# Polarization recovered after a partial field reversal

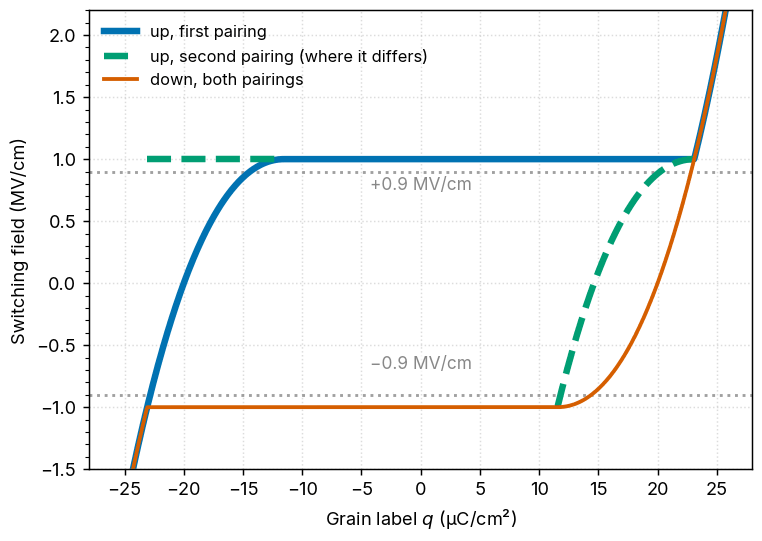

A model ferroelectric film consists of equal, independent grains. Each has polarization $+P_m$ or $-P_m$, with $P_m = 27.2$ µC/cm², and switches up or down at its own threshold fields. The figure gives these thresholds for two ways of pairing them, both constructed to produce the same major hysteresis loop.

Saturate the film upward, lower the field slowly to −0.9 MV/cm, then raise it to +0.9 MV/cm. How much polarization comes back on the return?

**From labels to polarization**

The labels $q$ are spread uniformly from $-P_m$ to $P_m$. A strip of width $\Delta q$ therefore holds a fraction $\Delta q/(2P_m)$ of the grains. Each grain changes its polarization by $2P_m$ when it flips, so the film average changes by

$$\Delta P = 2P_m\,\frac{\Delta q}{2P_m} = \Delta q .$$

A width on the horizontal axis is already a polarization change.

**Two readings for the second pairing**

On the way down, a grain flips once the field falls below its orange threshold. At −0.9 MV/cm, the grains that have flipped are those whose orange curve lies above the lower dotted line. The crossing on the right gives the left edge of the strip: $q_1 \approx 14.5$ µC/cm².

On the way back, a grain returns if its up-threshold lies below the upper dotted line. Starting at $q_1$, follow the teal dashed curve to that line. The crossing lies almost on a labelled vertical gridline; take the value of that gridline as $q_2$. The grains between the two edges went down and came back, so

$$\Delta P = q_2 - q_1 \approx 5.5\ \text{µC/cm}^2 .$$

**Reading error**

Both curves are shallow where they are read, rising by only about 0.07 MV/cm per µC/cm². Misjudging the height of a crossing by 0.02 MV/cm, a fraction of the teal line's thickness, moves it sideways by $0.02/0.07 \approx 0.3$ µC/cm². Interpolating between gridlines 5 µC/cm² apart adds perhaps 0.4. Together,

$$\delta q \approx \sqrt{0.3^2 + 0.4^2} = 0.5\ \text{µC/cm}^2$$

for each edge. For two independent readings, the error of the difference is $\sqrt{2}\times 0.5 \approx 0.7$, hence

$$\Delta P = (5.5 \pm 0.7)\ \text{µC/cm}^2 .$$

Divided by $2P_m = 54.4$ µC/cm², this means that about 10% of the grains make the return trip, with an uncertainty of just over one percentage point.

**The same film average, another pairing**

Now use the blue curve for the up-thresholds. The descent is unchanged, because both pairings share the orange curve. Over the labels that have flipped down, compare blue with the upper dotted line: how many grains return?

This answer needs no interpolation. The gap between the curve and the line is several times the 0.02 MV/cm reading error, so the count is secure even though $q_1$ is not sharply known.

The two pairings contain the same up-thresholds in the same numbers; they assign them to different grains. A major loop counts up-switching and down-switching separately, so it cannot register that exchange. The partial reversal can, because a grain contributes to the return only if *both* its thresholds lie within the field window.

**A narrower window**

Repeat the estimate with the descent stopped at −0.5 MV/cm, keeping the second pairing and the return to +0.9 MV/cm. Only the left edge moves: find where orange meets the −0.5 gridline. The recovered polarization drops to less than half its former value, while the absolute reading error hardly changes. The relative error therefore roughly doubles, which makes the wider window the better one for an estimate by eye.